\section*{Uniform reactant flux in a spherical undercut cavity}

\subsection*{1. Premises and conventions}

XeF$_2$ gas enters a cavity in silicon through a circular pinhole in an oxide mask of zero thickness. At the instant considered, the cavity is a ball of radius $R$ from which the mask plane has cut off a cap. The pinhole, of radius $a$, coincides with the circle in which the plane cuts the sphere. This flat disc is the mouth. The rest of the sphere is the silicon wall.

\begin{itemize}
\item \textbf{Inflow.} $J_0$ is the number of XeF$_2$ molecules that enter per unit time and per unit area of the flat mouth. The inflow is isotropic: through a mouth element $dA_m$, into solid angle $d\omega$ at angle $\theta_m$ to the mouth normal, there pass $(J_0/\pi)\cos\theta_m\,d\omega\,dA_m$ molecules per unit time.
\item \textbf{Flight.} Molecules fly in straight lines from surface to surface, without collisions in the gas.
\item \textbf{Wall.} A molecule that strikes the wall reacts with probability $S$, $0<S\le 1$, the same at every point and for every angle of incidence. Otherwise it leaves from the point of impact as XeF$_2$, with the diffuse (cosine) distribution.
\item \textbf{Mouth.} A molecule that reaches the mouth from inside leaves. Whatever comes in from outside is counted in $J_0$.
\item \textbf{Steady state.} The wall is treated as fixed while the fluxes settle, and no molecules accumulate on it.
\end{itemize}

The unknown $J(\mathbf x)$ is the number of XeF$_2$ molecules that strike the wall at $\mathbf x$ per unit area and time, first arrivals and later impacts together. The reacting flux is $SJ$.

\subsection*{2. Geometry of the missing cap}

Let $f$ be the area of the missing spherical cap divided by the area $4\pi R^2$ of the full sphere, with $0<f<1$. If the rim of the cap lies at polar angle $\alpha$ from the axis, the cap area is
\begin{equation}
A_c=\int_0^{\alpha}2\pi R^2\sin\vartheta\,d\vartheta
=2\pi R^2(1-\cos\alpha),
\qquad f=\frac{1-\cos\alpha}{2}.
\end{equation}
The centre of the sphere lies at depth $d=R\cos\alpha=R(1-2f)$ below the mouth plane, so that
\begin{equation}
a^2=R^2-d^2=4R^2f(1-f).
\end{equation}
The areas of the flat mouth and of the wall are therefore
\begin{equation}
A_m=\pi a^2=4\pi R^2f(1-f),\qquad A_w=4\pi R^2(1-f),
\qquad \frac{A_m}{A_w}=f .
\end{equation}
In an undercut cavity the centre lies below the mask, $d>0$. Then $f<1/2$, and the root of the quadratic for $f$ is
\begin{equation}
f=\frac12\left(1-\sqrt{1-\frac{a^2}{R^2}}\right).
\end{equation}

\subsection*{3. Exchange between two points of a sphere}

Let a surface element $dA'$ at $\mathbf x'$ emit $E$ molecules per unit area and time. The cosine law sends $(E/\pi)\cos\theta'\,d\omega\,dA'$ of them into $d\omega$ at angle $\theta'$ to the inward normal. The factor $1/\pi$ follows from normalisation over the hemisphere:
\begin{equation}
\frac1\pi\int_0^{\pi/2}\cos\theta'\,2\pi\sin\theta'\,d\theta'=1 .
\end{equation}
An element $dA$ at $\mathbf x$, at distance $r$ and with angle $\theta$ between its inward normal and the line of flight, fills the solid angle $d\omega=\cos\theta\,dA/r^2$. Hence the flux received at $\mathbf x$ is
\begin{equation}
dJ(\mathbf x)=E\,\frac{\cos\theta\cos\theta'}{\pi r^2}\,dA'.
\end{equation}
Both inward normals point to the centre. The two radii and the chord form an isosceles triangle with base $r$ and equal sides $R$, so
\begin{equation}
\cos\theta=\cos\theta'=\frac{r}{2R}.
\end{equation}
The distance cancels:
\begin{equation}
\frac{\cos\theta\cos\theta'}{\pi r^2}
=\frac{1}{\pi r^2}\,\frac{r^2}{4R^2}=\frac{1}{4\pi R^2}.
\end{equation}
An element of the sphere thus spreads its emission evenly over the whole sphere.

No part of the wall shades another. The cavity is the intersection of a ball with a half-space. Both are convex, so their intersection is convex and contains every chord between two wall points.

\subsection*{4. First arrivals from the mouth}

The mouth is flat and does not lie on the sphere, so the kernel of Section 3 cannot be applied to it directly. Take a wall point $\mathbf x$. A mouth element $dA_m$ at distance $r_m$ contributes
\begin{equation}
dJ_{\rm dir}=\frac{J_0}{\pi}\,
\frac{\cos\theta_m\cos\theta}{r_m^2}\,dA_m
=\frac{J_0}{\pi}\cos\theta\,d\omega ,
\end{equation}
where $d\omega=\cos\theta_m\,dA_m/r_m^2$ is now the solid angle of the mouth element seen from $\mathbf x$. The sum over the mouth depends on the set of directions in which the mouth is seen.

This set is the one in which the missing cap would be seen:
\begin{itemize}
\item A straight line from $\mathbf x$ to a point of the cap joins points on opposite sides of the mouth plane and stays inside the ball. It crosses the plane inside the ball, which means in the mouth.
\item A line from $\mathbf x$ through an interior point of the mouth passes to the far side of the plane and leaves the ball there, through the cap.
\end{itemize}
The integral may therefore be taken over the cap, with $d\omega=\cos\theta'\,dA_c/r^2$ and $r$ the full chord:
\begin{equation}
J_{\rm dir}=\frac{J_0}{\pi}\int_{\rm cap}
\frac{\cos\theta\cos\theta'}{r^2}\,dA_c
=J_0\,\frac{A_c}{4\pi R^2}=fJ_0 .
\end{equation}
The first-arrival flux is the same at every wall point, near the rim as at the bottom. It accounts for all molecules that enter, since $fJ_0A_w=J_0A_m$.

\subsection*{5. Flux balance on the wall}

In steady state a wall element re-emits $E=(1-S)J$. Adding first arrivals and re-emission from the wall gives
\begin{equation}
J(\mathbf x)=fJ_0+\frac{1-S}{4\pi R^2}\int_{\rm wall}J(\mathbf x')\,dA'.
\end{equation}
The right-hand side does not contain $\mathbf x$. Every integrable solution is therefore constant over the wall; uniformity is a result here, not a premise. With $J$ constant the integral is $JA_w=4\pi R^2(1-f)J$, and
\begin{equation}
J=fJ_0+(1-S)(1-f)J .
\end{equation}
Collecting the terms in $J$,
\begin{equation}
J\left[1-(1-S)(1-f)\right]=J\,(f+S-fS)=fJ_0 .
\end{equation}
The bracket equals $f+S(1-f)$, which is positive for $0<f<1$. Division gives the one solution
\begin{equation}
\boxed{\,J=\frac{f\,J_0}{f+S-fS}\,}
\end{equation}

\subsection*{6. Two checks}

\textbf{Counting impacts.} By Section 3, a re-emitted molecule escapes through the mouth with probability $f$ and strikes the wall again with probability $1-f$. Each impact is followed by another with probability $q=(1-S)(1-f)<1$. Summing over successive impacts,
\begin{equation}
J=fJ_0\sum_{k=0}^{\infty}q^k=\frac{fJ_0}{1-q}=\frac{fJ_0}{f+S-fS}.
\end{equation}
The mean number of wall impacts per entering molecule is
\begin{equation}
N=\frac{JA_w}{J_0A_m}=\frac{J}{fJ_0}=\frac{1}{f+S-fS},
\end{equation}
and the fraction of entering molecules that react is $SN$.

\textbf{Number balance.} Molecules enter at the rate $J_0A_m$, react at the rate $SJA_w$ and escape at the rate $f(1-S)JA_w$. Inserting the result,
\begin{equation}
SJA_w+f(1-S)JA_w=(f+S-fS)\,JA_w=fJ_0A_w=J_0A_m .
\end{equation}

\subsection*{7. Dependence on aspect ratio}

The cavity reaches to depth $H=R+d=2R(1-f)$ below the mask. Define the aspect ratio as depth over mouth diameter:
\begin{equation}
\Lambda=\frac{H}{2a}=\frac{2R(1-f)}{4R\sqrt{f(1-f)}}
=\frac12\sqrt{\frac{1-f}{f}},
\qquad \frac{1-f}{f}=4\Lambda^2 .
\end{equation}
Dividing numerator and denominator of the result by $f$ gives
\begin{equation}
\frac{J}{J_0}=\frac{1}{1+S(1-f)/f}=\frac{1}{1+4\Lambda^2S}.
\end{equation}
Consequences:
\begin{itemize}
\item For $S\to0$ at fixed $\Lambda$, $J\to J_0$: the wall receives the flux of an open surface.
\item For $S=1$, $J=fJ_0$: first arrivals alone remain.
\item $J$ falls as $\Lambda$ grows at fixed $S$. It reaches $J_0/2$ at $\Lambda=1/(2\sqrt S)$.
\end{itemize}

\subsection*{8. From flux to etch rate}

Take as a further premise that all reacting XeF$_2$ follows
\begin{equation}
\mathrm{Si}+2\,\mathrm{XeF_2}\longrightarrow\mathrm{SiF_4}+2\,\mathrm{Xe},
\end{equation}
so that two molecules remove one silicon atom. With $n$ silicon atoms per unit volume, the wall recedes along its normal at the speed
\begin{equation}
v=\frac{SJ}{2n}.
\end{equation}
Since $J$ and $S$ are uniform, $v$ is uniform, and the silicon surface starts to move as a concentric sphere.

The contact circle between silicon and oxide moves faster than $v$. When the sphere has grown to radius $R+\delta$ about the same centre, the contact radius $b$ obeys $b^2=(R+\delta)^2-d^2$. Differentiating at $\delta=0$, where $b=a$,
\begin{equation}
\frac{db}{d\delta}=\frac Ra,\qquad
v_{\rm lat}=\left.\frac{db}{dt}\right|_{b=a}=\frac Ra\,v .
\end{equation}
For $\delta>0$ a flat ring of oxide, $a<\rho<b$ with $\rho$ the distance from the axis, becomes part of the cavity boundary. The premise of Section 1 then no longer holds, so $v$ and $v_{\rm lat}$ are rates at the instant when contact circle and pinhole edge coincide.

The inflow follows from the gas above the mask. Let XeF$_2$ there have a Maxwell velocity distribution at temperature $T$, partial pressure $p$ and molecular mass $m$. Its number density is $p/(k_BT)$, and the flux through the mouth plane is
\begin{equation}
J_0=\frac{p}{k_BT}\int_0^\infty u\,
\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mu^2/(2k_BT)}\,du
=\frac{p}{\sqrt{2\pi mk_BT}} .
\end{equation}

\subsection*{9. Numerical illustration}

A pinhole of radius $a=$ 500 nm opens into a cavity of radius $R=$ 2000 nm. The XeF$_2$ pressure is 1 Pa at 300 K, and the molecular mass is 169.29 amu. The reaction probability $S=$ 0.02 and the silicon atom density $n=$ 5 × 10²² cm$^{-3}$ are assumed, so the rates below belong to this model.

\begin{enumerate}
\item Geometry: $f=$ 0.0159 and $\Lambda=$ 3.94.
\item Inflow: $J_0=$ 1.17 × 10²² m$^{-2}$\,s$^{-1}$.
\item Wall flux: $J/J_0=$ 0.446, hence $J=$ 5.22 × 10²¹ m$^{-2}$\,s$^{-1}$ at every point of the silicon wall.
\item Fate of the molecules: an entering molecule strikes the wall $N=$ 28.1 times on average, and a fraction $SN=$ 0.562 of the entering molecules reacts.
\item Etching: the wall recedes at $v=$ 1.04 nm/s, and the undercut along the oxide starts at $v_{\rm lat}=$ 4.18 nm/s.
\end{enumerate}

The aspect ratio exceeds the half-flux value $1/(2\sqrt S)=$ 3.54, so the silicon wall receives less than half the flux that an open surface would receive.

The wall flux falls as the aspect ratio grows, and it reaches half of $J_0$ at a smaller $\Lambda$ when the reaction probability is larger. The curves give $J/J_0$ against $\Lambda$ with $S$ held fixed at 0.002, 0.02 and 0.2. The marked point is the cavity of this example, which lies just below the half-flux line.

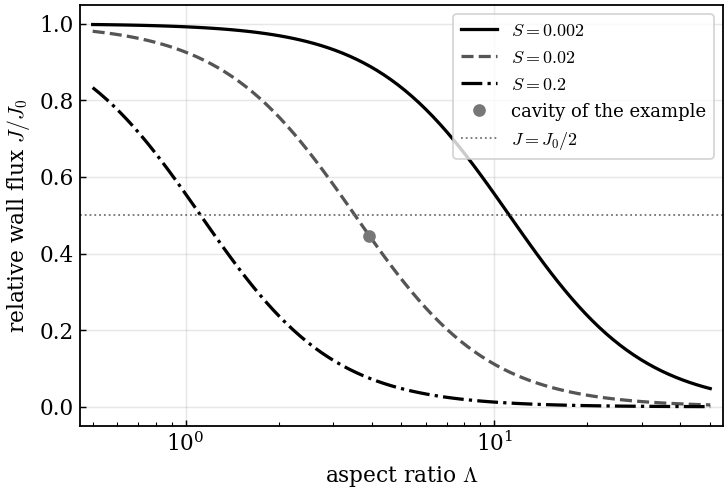

